# How to read a regime map with two boundaries

A regime map shows where behaviour changes in kind, not how large a quantity is. Here the quantity is the charge correlation: the imbalance between like and unlike ions around a given ion, as it fades with distance. The model is an electrolyte of equal-sized charged hard spheres in a uniform medium, solved in the mean-spherical approximation (MSA).

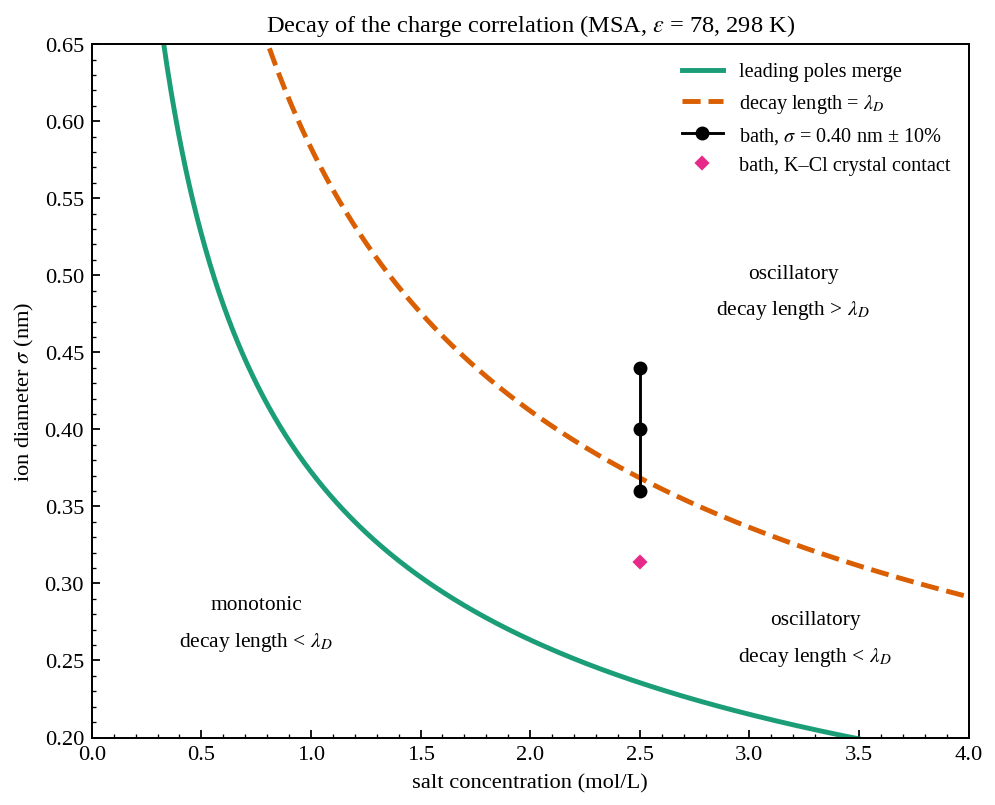

**1. Ask what each line separates.** Crossing the solid teal line upwards turns monotonic decay into oscillatory decay. Crossing the dashed orange line changes something else: whether the correlation outlives the Debye length $\lambda_D$, the screening length of dilute-solution theory. The strip between the lines shows that these are separate events. There the charge already oscillates, yet still fades faster than Debye theory says.

**2. Look for a hidden single variable.** Follow the orange line from 1 to 4 mol/L. The diameter $\sigma$ falls from about 0.58 to 0.29 nm: four times the salt, half the diameter. So $\sigma\sqrt{c}$ is constant along the line, where $c$ is the concentration. Since $\lambda_D\propto1/\sqrt{c}$, the line marks a fixed ratio $\sigma/\lambda_D$, about 1.92. The teal line is another such ratio, about 1.23. The map has two axes, but the model's charge correlation has only one control knob.

**3. Test the markers against each line separately.** The markers stand for a plating bath with 2.5 mol/L of potassium chloride, at several guesses for the ion diameter. The black bar crosses the orange line, so a 10% uncertainty in diameter leaves the comparison with $\lambda_D$ undecided. No marker comes near the teal line, which passes 2.5 mol/L at about 0.24 nm. "Oscillatory" survives every diameter tried.

**4. Move what the title holds fixed.** The bar covers uncertainty in diameter only. The title fixes the permittivity at $\varepsilon=78$, but dissolved salt lowers it. With a rough loss of 10 per mol/L, the bath has $\varepsilon\approx53$. Because $\lambda_D\propto\sqrt{\varepsilon}$, both lines drop at this concentration by a factor $\sqrt{53/78}\approx0.82$. The orange line moves from 0.37 to about 0.30 nm, below even the magenta diamond. Every marker then lies on the "longer than $\lambda_D$" side. A correction absent from the error bar has changed the verdict.

**5. Don't read distance from a line as strength.** A marker well inside the oscillatory region may still oscillate feebly. For the middle black marker, the model's correlation first changes sign at 0.92 nm. Beyond that it reaches only about $+0.009$, against $-0.67$ at contact.

**6. Ask whether the model can bear the question.** The decay length at that same marker is 0.216 nm, less than the size of a water molecule (about 0.28 nm). Treating water as a uniform medium is doubtful at that scale, so the lines are boundaries of the model, not specifications for a real bath.